## Problem

A beam of H⁺ ions implants wafers for layer splitting. The wafers lie on a disc that spins fast, while the distance $R$ between the disc axis and the beam centre is scanned from $R_1$ to $R_2>R_1$. Find the scan speed $v(R)$ that gives a uniform dose, the motion $R(t)$ and the dose per pass. Then set the scan for a specified dose.

## Premises and conventions

1. The beam is parallel and perpendicular to the disc plane, and the wafers lie in that plane. The dose is the number of ions arriving per unit area of the disc.
2. All ions carry the charge $+qe$, with $e>0$ the elementary charge, and they carry the whole steady current $I$.
3. In the disc plane, $x$ and $y$ are measured from the beam centre, $x$ radially outward and $y$ perpendicular to it. The ion flux density $s(x,y)$ is continuous, constant in time and zero outside $|x|\le a$, $|y|\le b$. Hence
$$\iint s\,dx\,dy=\frac{I}{qe}.$$
4. The beam is symmetric along the scan: $s(-x,y)=s(x,y)$.
5. The beam does not reach the axis: $R_1>a$. The speed $v(R)=|dR/dt|$ is continuous and positive.
6. The disc turns at a constant angular frequency $\omega$, and the dose is taken in the limit $\omega\to\infty$ at a fixed scan $R(t)$.

## Solution

### Step 1. Average over the rotation

Use axes with their origin on the disc axis and the first axis pointing to the beam centre. A disc point at radius $r$ and angle $\theta$ has the beam coordinates
$$x=r\cos\theta-R,\qquad y=r\sin\theta. \tag{1}$$

During one revolution, of duration $\tau=2\pi/\omega$, $R$ changes by at most $v_{\max}\tau$, which tends to zero. Since $s$ is uniformly continuous, replacing $R(t)$ by its value at the start of the revolution changes the flux density by an amount that tends to zero uniformly. The dose from that revolution is therefore $\tau$ times the mean of $s$ over $\theta$, with an error that vanishes faster than $\tau$. Summed over a pass of duration $T$, these errors tend to zero, and so does the contribution of an incomplete last revolution. The sum becomes an integral over time:
$$D(r)=\int_0^T dt\,\frac{1}{2\pi}\int_{-\pi}^{\pi}s\,d\theta
=\frac{1}{2\pi}\int_{R_1}^{R_2}\frac{dR}{v(R)}\int_{-\pi}^{\pi}s(r\cos\theta-R,\;r\sin\theta)\,d\theta. \tag{2}$$

The second form uses $dt=dR/v(R)$ for an outward pass.

### Step 2. Change to beam coordinates

Where $s\neq0$, equation (1) gives $r\cos\theta=R+x\ge R_1-a>0$, so $|\theta|<\pi/2$. For $r>b$ the map from $(R,\theta)$ to $(x,y)$ is then one-to-one, with the inverse
$$\theta=\arcsin\frac{y}{r},\qquad R=\rho-x,\qquad \rho(y)=\sqrt{r^2-y^2}=r\cos\theta.$$

Its Jacobian determinant is
$$\frac{\partial(x,y)}{\partial(R,\theta)}=\det\begin{pmatrix}-1&-r\sin\theta\\0&r\cos\theta\end{pmatrix}=-r\cos\theta .$$

Thus $dR\,d\theta=dx\,dy/\rho$.

The whole beam must pass over the point, so $R_1\le\rho-x\le R_2$ is required for all $|x|\le a$, $|y|\le b$. The smallest value of $\rho-x$ is $\sqrt{r^2-b^2}-a$ and the largest is $r+a$. The condition is therefore
$$\sqrt{(R_1+a)^2+b^2}\;\le\; r\;\le\; R_2-a, \tag{3}$$
which also ensures $r>b$. In this range equation (2) becomes
$$D(r)=\frac{1}{2\pi}\iint\frac{s(x,y)}{\rho\,v(\rho-x)}\,dx\,dy. \tag{4}$$

### Step 3. The speed law required by a narrow beam

Let $a$ and $b$ tend to zero at fixed $I$, after the fast-spin limit has been taken. Then $x\to0$ and $\rho\to r$ throughout the beam. Since $v$ is continuous, the factor multiplying $s$ in (4) tends to $1/[r\,v(r)]$, and
$$D(r)=\frac{I}{2\pi qe\,r\,v(r)}. \tag{5}$$

This is the ion rate $I/(qe)$ divided by the annular area $2\pi r\,v(r)$ swept per unit time. A dose independent of $r$ requires $r\,v(r)$ to be constant. Call the constant $c$; it is an area per time, not the speed of light:
$$\boxed{v(R)=\frac{c}{R}}$$

### Step 4. The same law for a beam of finite size

Insert $v(\rho-x)=c/(\rho-x)$ into (4):
$$D(r)=\frac{1}{2\pi c}\iint s(x,y)\left(1-\frac{x}{\rho(y)}\right)dx\,dy .$$

At each fixed $y$, $s$ is even in $x$ and $\rho$ does not depend on $x$. The term with $x/\rho$ is therefore odd in $x$ and integrates to zero. The remaining term is the total ion rate, so
$$\boxed{D_1=\frac{I}{2\pi q e\,c}} \tag{6}$$

Neither $r$ nor the beam shape appears. Under the stated premises, the dose is uniform throughout the range (3).

### Step 5. Motion and pass time

For an outward pass that starts at $R(0)=R_1$,
$$\frac{dR}{dt}=\frac{c}{R}\;\Rightarrow\;R\,dR=c\,dt\;\Rightarrow\;\boxed{R(t)^2=R_1^2+2ct}$$

Setting $R(T)=R_2$ gives
$$T=\frac{R_2^2-R_1^2}{2c}. \tag{7}$$

An inward pass has $dR/dt=-c/R$ and $R^2=R_2^2-2ct$. It spends the same time $dR/v$ in each radial interval and hence gives the same dose.

### Step 6. Setting a specified dose

After $N$ passes the dose is $D_N=ND_1$. Equation (6) then fixes the scan constant:
$$c=\frac{NI}{2\pi qe\,D_N}. \tag{8}$$

With (7), the total scanning time, without the time for reversals, is
$$NT=\frac{\pi(R_2^2-R_1^2)\,qe\,D_N}{I}. \tag{9}$$

It does not depend on $N$: at fixed total dose, more passes mean proportionally faster ones.

## Numerical illustration: H⁺ implantation for layer splitting

The specified dose is $D_N=$ 5 × 10¹⁶ cm⁻², to be delivered in $N=$ 100 passes by an H⁺ current $I=$ 20 mA with $q=1$. The wafers occupy disc radii from 400 mm to 600 mm. The scan runs from $R_1=$ 360 mm to $R_2=$ 640 mm, and the beam has $a=b=$ 30 mm.

**Coverage.** Condition (3) gives uniform dose from 391 mm to 610 mm, which includes the whole wafer range.

**Scan constant.** Equation (8) gives $c=$ 39.7 cm²/s. The dose per pass is $D_1=$ 5.00 × 10¹⁴ cm⁻².

**Programme for one outward pass.** The speed follows from $v=c/R$ and the time from $t=(R^2-R_1^2)/(2c)$:

| Position | $R$ (mm) | $v$ (mm/s) | $t$ (s) |
|---|---:|---:|---:|
| Start | 360 | 11.0 | 0 |
| Inner wafer edge | 400 | 9.93 | 3.83 |
| Outer wafer edge | 600 | 6.62 | 29.0 |
| End | 640 | 6.21 | 35.2 |

**Rotation.** At 20 revolutions per second, the radial advance per revolution is at most $v(R_1)$ divided by the rotation rate, or 0.552 mm. This is less than 1/20 of the beam half-width $a$. The dose values use the fast-spin limit of premise 6.

**Result.** The 100 passes take a total scanning time of **3520 s** and deliver the specified dose of 5 × 10¹⁶ cm⁻² uniformly across the wafers.

The dose for $v=c/R$ stays level from the inner to the outer wafer edge, while that for a constant scan speed falls from 6.25 × 10¹⁶ cm⁻² to 4.17 × 10¹⁶ cm⁻². Both curves show the narrow-beam dose (5) after 100 passes at $I=$ 20 mA, with the same $R_1$, $R_2$ and pass time $T$; the constant speed is then $(R_2-R_1)/T=$ 7.95 mm/s.

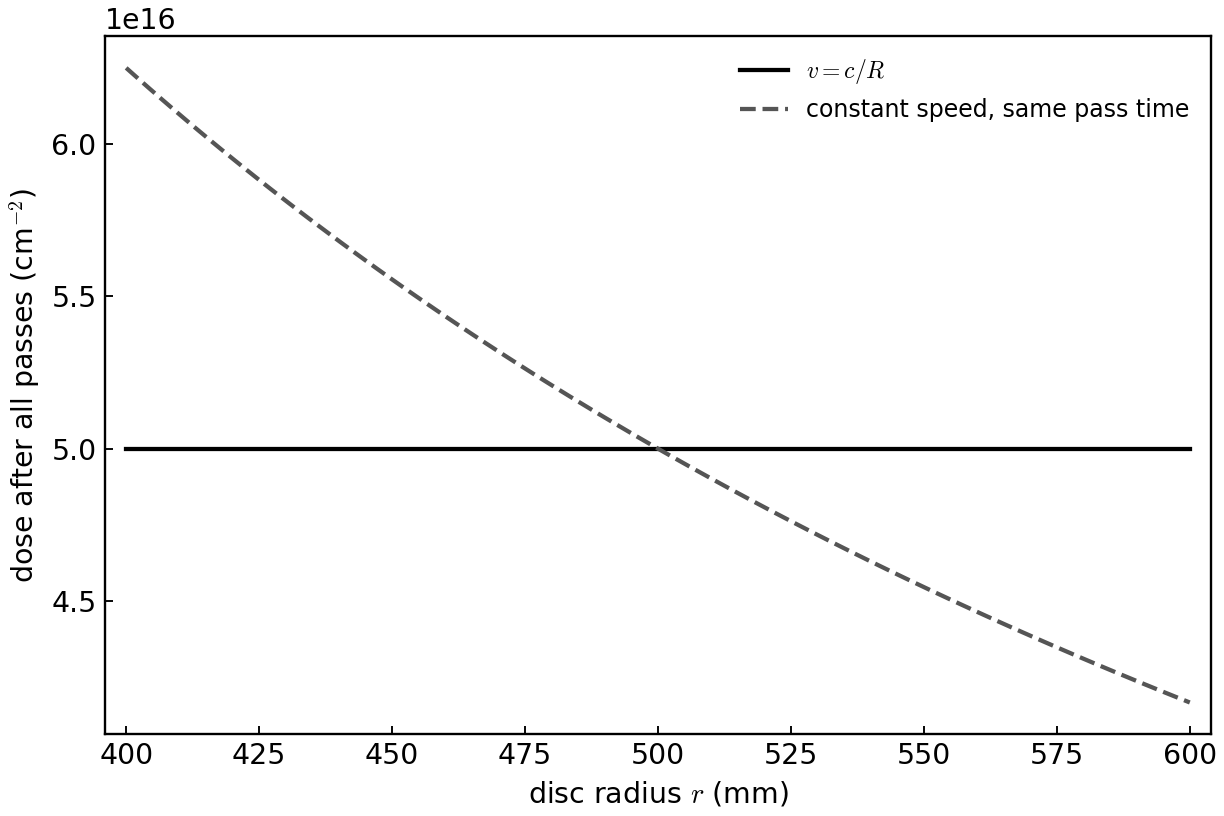

